# Prediction: doubling the lattice stiffness around a defect

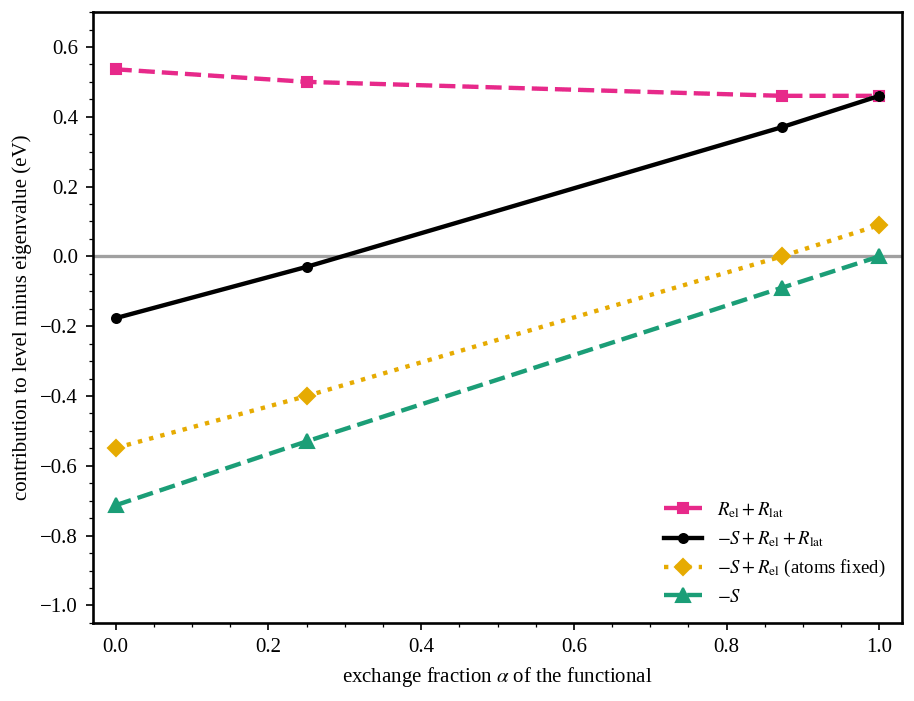

The figure shows how far the $(+/0)$ transition level of a model defect lies from its neutral-state eigenvalue, for four values of the exchange fraction $\alpha$. The model is a self-consistent chain of spinless electrons with round parameters, not a real material. Where the black line crosses zero, the eigenvalue equals the level obtained from total energies with relaxed atoms.

Three terms separate the two energies. $S$ is the self-interaction error made when the electron is removed with everything else frozen. $R_{\mathrm{el}}$ is the energy gained when the other electrons respond, and $R_{\mathrm{lat}}$ the energy gained when the atoms do.

**The change.** Double the spring constant $k$ of the breathing coordinate at the defect and leave everything else alone.

**The argument.** Follow the vertical gap between the yellow and black lines from left to right. This gap is $R_{\mathrm{lat}}$, and it hardly depends on $\alpha$. Removing the electron exerts a force on the atoms, and a spring under a constant force $f$ gains $f^2/(2k)$. The force is nearly constant here because the hole is already on the defect before the atoms move: at $\alpha=0$, 97% of the removed charge comes from there. Doubling $k$ should therefore halve the gap.

The yellow and teal lines should stay put. Both describe electron removal at the neutral geometry, where the coordinate is almost undisplaced and the spring has almost nothing to act on.

**Predicted figure.** The new black line runs midway between the present yellow and black lines. Draw it, and its zero falls just below $\alpha=0.6$, about twice the present crossing value. The magenta line drops by the same amount as the black one, and the two still meet at $\alpha=1$, where $S=0$.

Halving $k$ instead would double the gap. At $\alpha=0$ the black line would then start near $+0.2$ eV and rise from there, so no $\alpha$ between 0 and 1 would make the eigenvalue equal the relaxed level.

**What this says about tuning $\alpha$.** Suppose you choose $\alpha$ by requiring the eigenvalue to match the relaxed level. Your exchange fraction then depends on a spring constant: the self-interaction error is being set to cancel a lattice energy. Requiring a match at fixed atoms uses the yellow zero instead, which the spring leaves in place. That condition balances $S$ against $R_{\mathrm{el}}$, two electronic terms, and $R_{\mathrm{lat}}$ is then added from a relaxed total-energy calculation. Either match shows only that the eigenvalue agrees with its own functional, not that the functional puts the level at the right energy.

**How the prediction could fail.** If the recalculated black line missed the midway position while yellow stayed fixed, the force would not have been constant: the charge on the defect would have changed appreciably as the atoms moved.